# Filling of a linear reversible interface-trap layer

Silicon occupies $x>0$, and a plane trap layer lies at $x=0$ between the silicon and an oxide. The dopant concentration in the silicon is $C(x,t)$, a number per volume. The trapped areal density is $N(t)$, a number per area. The premises are these:

- The diffusivity $D$ is constant, and no electric drift acts on the dopant.
- No dopant enters the oxide.
- The silicon is deep enough to be treated as a half-space.
- At $t=0$ the silicon holds the uniform concentration $C_0$, and the traps are empty.

## Problem 1. From trap kinetics to a boundary condition

The layer has $N_s$ sites per area. Capture proceeds at the rate $k_cC(0,t)(N_s-N)$ and release at the rate $k_eN$. Both are fast enough to balance at each instant $t>0$. Find the linear trapping law for dilute dopant, bound its error, and state the diffusion problem in dimensionless form.

**Solution.** Equal rates give, with $K=k_c/k_e$,

$$N=\frac{N_sKC(0,t)}{1+KC(0,t)} .$$

For $KC\ll1$ this becomes

$$N(t)=b\,C(0,t),\qquad b=N_sK .$$

The coefficient $b$ is a length: a silicon layer of thickness $b$ at concentration $C(0,t)$ holds as many dopant atoms per area as the traps do. At a given $C\le C_0$, the linear law exceeds the full one by the fraction $KC/(1+KC)$ of the linear value. This fraction is less than $bC_0/N_s$.

The flux in the $+x$ direction is $-D\,\partial C/\partial x$, so the traps receive $+D\,\partial C/\partial x$ at $x=0$:

$$\frac{dN}{dt}=b\,\frac{\partial C}{\partial t}(0,t)=D\,\frac{\partial C}{\partial x}(0,t).$$

Define

$$\xi=\frac{x}{b},\qquad \tau=\frac{Dt}{b^2},\qquad u(\xi,\tau)=1-\frac{C}{C_0}.$$

The deficit $u$ then obeys

$$\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\xi^2}\quad(\xi>0),\qquad \frac{\partial u}{\partial\tau}=\frac{\partial u}{\partial\xi}\quad(\xi=0),$$

with $u\to0$ for $\xi\to\infty$. Initially $u=0$ inside the silicon. At the surface, however, $N(0)=0$ and the trapping law require $C(0,0^+)=0$, hence $u(0,0^+)=1$. The initial profile therefore has a jump at the interface. The filled fraction, relative to the equilibrium content $bC_0$, is

$$f(\tau)=\frac{N}{bC_0}=1-u(0,\tau).$$

## Problem 2. The transformed deficit

Use the Laplace transform $\hat u(\xi,p)=\int_0^\infty e^{-p\tau}u(\xi,\tau)\,d\tau$ to solve the problem, and show that the dopant is conserved.

**Solution.** Since $u=0$ initially for $\xi>0$, the diffusion equation becomes $p\hat u=\partial^2\hat u/\partial\xi^2$. Its decaying solution is $\hat u=A(p)e^{-\sqrt p\,\xi}$, with the root of positive real part. The surface condition contains the initial value 1:

$$pA-1=-\sqrt p\,A .$$

Therefore

$$\hat u(\xi,p)=\frac{e^{-\sqrt p\,\xi}}{\sqrt p\,(1+\sqrt p)} .$$

The dopant lost from the silicon, in units of $bC_0$, is $\int_0^\infty u\,d\xi$. Its transform is

$$\frac{1}{p(1+\sqrt p)}=\frac1p-\frac{1}{\sqrt p(1+\sqrt p)} .$$

The right side is the transform of $1-u(0,\tau)=f(\tau)$. By uniqueness of the Laplace transform,

$$\int_0^\infty u(\xi,\tau)\,d\xi=f(\tau),$$

so the traps hold what the silicon has lost.

## Problem 3. The profile and the surface concentration

Invert the transform by first finding a combination of $u$ and $\partial u/\partial\xi$ that is a Gaussian.

**Solution.** Differentiation with respect to $\xi$ multiplies $\hat u$ by $-\sqrt p$. Hence

$$\hat u-\frac{\partial\hat u}{\partial\xi}=\frac{e^{-\sqrt p\,\xi}}{\sqrt p}.$$

This is the transform of a Gaussian, so

$$u-\frac{\partial u}{\partial\xi}=g(\xi,\tau),\qquad g=\frac{e^{-\xi^2/(4\tau)}}{\sqrt{\pi\tau}} .$$

Multiplication by $e^{-\xi}$ gives $\partial(e^{-\xi}u)/\partial\xi=-e^{-\xi}g$. Integration from $\xi$ to infinity, where $u$ vanishes, yields

$$u(\xi,\tau)=e^{\xi}\int_\xi^\infty e^{-\zeta}g(\zeta,\tau)\,d\zeta .$$

Complete the square through

$$\zeta+\frac{\zeta^2}{4\tau}=\left(\frac{\zeta}{2\sqrt\tau}+\sqrt\tau\right)^2-\tau .$$

With the bracket as the new integration variable, the integral becomes a complementary error function:

$$u(\xi,\tau)=e^{\xi+\tau}\operatorname{erfc}\!\left(\frac{\xi}{2\sqrt\tau}+\sqrt\tau\right).$$

For $\tau\to0$ it tends to zero at each $\xi>0$ and to one at $\xi=0$, as required. In the original variables the surface concentration is

$$\boxed{C(0,t)=C_0\left[1-\exp\!\left(\frac{Dt}{b^2}\right)\operatorname{erfc}\!\left(\frac{\sqrt{Dt}}{b}\right)\right]}$$

and the trapped density is $N(t)=b\,C(0,t)$.

## Problem 4. Early and late filling with bounds

Find the early and late laws for $N(t)$, with inequalities that hold at each $t>0$.

**Solution.** Write $u_s(\tau)=u(0,\tau)$. The integral representation of Problem 3 has a positive integrand, so $u>0$ throughout the silicon. Conservation then gives $1-u_s=\int_0^\infty u\,d\xi>0$. Thus $0<u_s<1$.

*Early filling.* At the surface, $\partial u/\partial\tau=\partial u/\partial\xi$, and $\partial u/\partial\xi=u-g$. Hence

$$\frac{du_s}{d\tau}=u_s-\frac{1}{\sqrt{\pi\tau}} .$$

Integration from $u_s(0^+)=1$ gives

$$f(\tau)=2\sqrt{\frac{\tau}{\pi}}-\int_0^\tau u_s(\tau')\,d\tau' .$$

The last integral lies between 0 and $\tau$. In the original variables,

$$2C_0\sqrt{\frac{Dt}{\pi}}-\frac{C_0Dt}{b}<N(t)<2C_0\sqrt{\frac{Dt}{\pi}} .$$

For $Dt\ll b^2$ the leading law is $N\simeq2C_0\sqrt{Dt/\pi}$. It does not contain $b$: at leading order the layer fills as a perfect sink would.

*Late filling.* At $\xi=0$ the integral representation reads

$$u_s=\frac{1}{\sqrt{\pi\tau}}\int_0^\infty e^{-\zeta}e^{-\zeta^2/(4\tau)}\,d\zeta .$$

For $\zeta>0$ the second exponential lies between $1-\zeta^2/(4\tau)$ and 1. Since $\int_0^\infty\zeta^2e^{-\zeta}d\zeta=2$,

$$\frac{1}{\sqrt{\pi\tau}}\left(1-\frac{1}{2\tau}\right)<u_s<\frac{1}{\sqrt{\pi\tau}} .$$

Therefore $N\to bC_0$ for $t\to\infty$, and for $Dt\gg b^2$

$$N(t)\simeq bC_0\left(1-\frac{b}{\sqrt{\pi Dt}}\right).$$

The upper bound on $u_s$ also limits the time $t_f$ at which a chosen fraction $f$ is filled:

$$t_f<\frac{b^2}{\pi D(1-f)^2} .$$

## Problem 5. The spatial error of a finite-volume solver

A solver places nodes at $x_j=jh$, with $j=0,1,2,\ldots$. The surface node owns the trap layer and a half-cell of silicon of width $h/2$. Its initial value follows from sharing the content of this half-cell with the empty traps. The equations in time are solved without time-step error. Find the leading spatial error of the surface concentration at fixed $t>0$.

**Solution.** Let $\delta=h/b$, and let $u_j(\tau)$ be the nodal deficit. Conservation in the cells gives

$$\left(1+\frac\delta2\right)\frac{du_0}{d\tau}=\frac{u_1-u_0}{\delta},\qquad \frac{du_j}{d\tau}=\frac{u_{j-1}-2u_j+u_{j+1}}{\delta^2}\quad(j\ge1).$$

The initial sharing means $(b+h/2)\,C(0,0^+)=C_0h/2$. Hence $u_0(0)=1/(1+\delta/2)$, while $u_j(0)=0$ for $j\ge1$.

*Transform.* For $p>0$ set $\hat u_j=A_\delta r^j$ with $0<r<1$. The interior equations require $p\delta^2=(1-r)^2/r$. The surface equation becomes

$$A_\delta\left[p+\frac{p\delta}{2}+\frac{1-r}{\delta}\right]=1 .$$

The last two terms add to $(1-r^2)/(2r\delta)$, whose square is

$$\frac{(1-r)^2}{r\delta^2}\,\frac{(1+r)^2}{4r}=p\left(1+\frac{\delta^2p}{4}\right).$$

Therefore

$$A_\delta(p)=\frac{1}{p+\sqrt p\,\sqrt{1+\delta^2p/4}} .$$

*Inversion.* Continue $A_\delta$ to complex $p$ with principal roots. Away from the negative real axis both roots have positive real parts, so their sum $\sqrt p+\sqrt{1+\delta^2p/4}$ has no zero, and $A_\delta$ has no pole there. It decays as $1/p$ at large $|p|$ and has an integrable $p^{-1/2}$ singularity at the origin. The inversion contour can thus be collapsed onto the negative axis:

$$u_0(\tau)=-\frac1\pi\int_0^\infty e^{-\rho\tau}\,\operatorname{Im}A_\delta(\rho e^{i\pi})\,d\rho .$$

Put $\rho=y^2$. For $y<2/\delta$ the roots are $iy$ and $w=\sqrt{1-\delta^2y^2/4}$. For $y>2/\delta$ both roots are imaginary, their product is real, and the imaginary part of $A_\delta$ vanishes. The result is

$$u_0(\tau)=\frac2\pi\int_0^{2/\delta}e^{-\tau y^2}\,\frac{w}{y^2+w^2}\,dy .$$

*Expansion.* For small $\delta$ at fixed $y$,

$$\frac{w}{y^2+w^2}=\frac{1}{1+y^2}-\frac{\delta^2}{8}\,\frac{y^2(y^2-1)}{(1+y^2)^2}+O(\delta^4).$$

At fixed $\tau>0$ this may be integrated term by term. For $y<1/\delta$ the Taylor remainder is bounded by a constant times $\delta^4y^4$, which the Gaussian makes integrable. The range $y>1/\delta$ contributes at most a term of order $e^{-\tau/\delta^2}$. The first term of the expansion gives $u_s$, the limit $\delta\to0$. Since $C/C_0=1-u$, the solver's surface error is

$$\frac{C_h(0,t)-C(0,t)}{C_0}=\frac{h^2}{8b^2}\,G(\tau)+O(h^4),$$

$$G(\tau)=\frac2\pi\int_0^\infty e^{-\tau y^2}\frac{y^2(y^2-1)}{(1+y^2)^2}\,dy .$$

*Closed form.* The rational factor equals $1-3/(1+y^2)+2/(1+y^2)^2$. With the weight $(2/\pi)e^{-\tau y^2}$, the functions $1$ and $1/(1+y^2)$ integrate to $1/\sqrt{\pi\tau}$ and $u_s$. Let $J(\tau)$ be the corresponding integral of $1/(1+y^2)^2$. It satisfies $J'=J-u_s$ and $J(0)=1/2$. Using $u_s'=u_s-1/\sqrt{\pi\tau}$, one verifies by differentiation that

$$J=\sqrt{\frac\tau\pi}+\left(\frac12-\tau\right)u_s .$$

Hence

$$G(\tau)=\frac{1}{\sqrt{\pi\tau}}+2\sqrt{\frac{\tau}{\pi}}-2(1+\tau)\,e^\tau\operatorname{erfc}\sqrt\tau .$$

For small $\tau$, $G\simeq1/\sqrt{\pi\tau}$, so the solver overfills the traps. For large $\tau$ the integral is governed by small $y$, where the rational factor is $-y^2$. Then $G\simeq-1/(2\sqrt\pi\,\tau^{3/2})$, and the solver underfills them. A zero of $G$ lies at $\tau=$ 0.675. 

## Problem 6. Dilute phosphorus at a silicon-oxide interface

Apply the results to a model of dilute phosphorus with $b=$ 50 nm and $C_0=$ 10¹⁷ cm⁻³. The assumed diffusivity is $D=$ 10⁻¹⁴ cm²/s, and the assumed trap-site density is $N_s=$ 10¹⁴ cm⁻². Find the filling after several annealing times, the times for half filling and for a fraction 0.9, and the error of a mesh with $h=$ 10 nm after 600 s.

**Solution.** The equilibrium content and the time scale are

- $bC_0=$ 5.00 × 10¹¹ cm⁻²,
- $b^2/D=$ 2500 s.

The bound of Problem 1 on the relative error of the linear trapping law is $bC_0/N_s=$ 0.00500.

The table lists the filled fraction $f=N/(bC_0)$ between two of the bounds from Problem 4. A negative lower bound is weaker than the condition $f>0$.

| $t$ (s) | $\tau$ | lower bound $1-1/\sqrt{\pi\tau}$ | $f$ | upper bound $2\sqrt{\tau/\pi}$ |
|---|---|---|---|---|
| 60 | 0.0240 | −2.64 | 0.153 | 0.175 |
| 600 | 0.240 | −0.152 | 0.379 | 0.553 |
| 6000 | 2.40 | 0.636 | 0.686 | 1.75 |
| 60000 | 24 | 0.885 | 0.887 | 5.53 |

After 600 s the surface concentration is $C(0,t)=$ 3.79 × 10¹⁶ cm⁻³, and the trapped density is $N=$ 1.90 × 10¹¹ cm⁻². The early law $2C_0\sqrt{Dt/\pi}$ gives 2.76 × 10¹¹ cm⁻². It is too large because it leaves out release from the traps.

*Filling times.* Half filling requires $e^\tau\operatorname{erfc}\sqrt\tau=1/2$. The root is $\tau=$ 0.591, or $t=$ 1480 s. The fraction 0.9 is reached at $\tau=$ 30.9, or $t=$ 7.71 × 10⁴ s. The bound of Problem 4 places this time below 7.96 × 10⁴ s. The last part of the filling is slow because the deficit falls as $t^{-1/2}$ at late times.

*Mesh error.* Here $\delta=h/b=$ 0.200. At 600 s the error function is $G=$ 0.165, and the leading formula gives

- a relative surface error $(C_h-C)/C_0=$ 8.23 × 10⁻⁴,
- an excess trapped density of 4.11 × 10⁸ cm⁻².

The integral for $u_0$ in Problem 5, which contains all orders in $h$, gives $(C_h-C)/C_0=$ 8.55 × 10⁻⁴.

To reduce the magnitude of this error to a tolerance $\epsilon=$ 10⁻⁴, the leading formula requires

$$h=b\sqrt{\frac{8\epsilon}{|G(\tau)|}},$$

which is 3.49 nm at this time.

In this model the trap layer fills first at a rate set by diffusion from the silicon, $N\simeq2C_0\sqrt{Dt/\pi}$, and then approaches the equilibrium content $bC_0$. The crossover time scale is $b^2/D$.

The filled fraction $f=N/(bC_0)$ is plotted against the annealing time for $b=$ 50 nm and $D=$ 10⁻¹⁴ cm²/s, together with the early law $2\sqrt{\tau/\pi}$, capped at 1, and the late law $1-1/\sqrt{\pi\tau}$, cut off at 0. The exact curve lies between the two, close to the early law well before the marked time $b^2/D$ and close to the late law well after it.

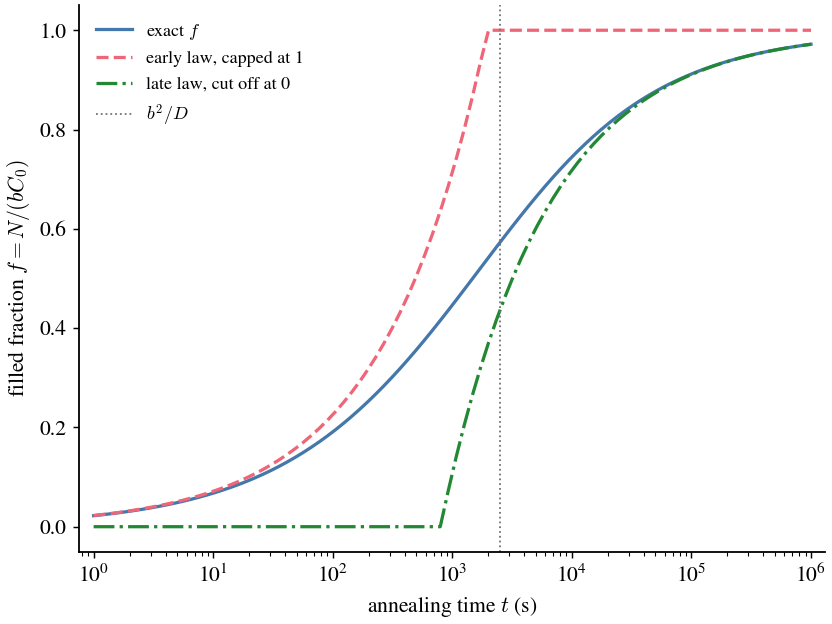

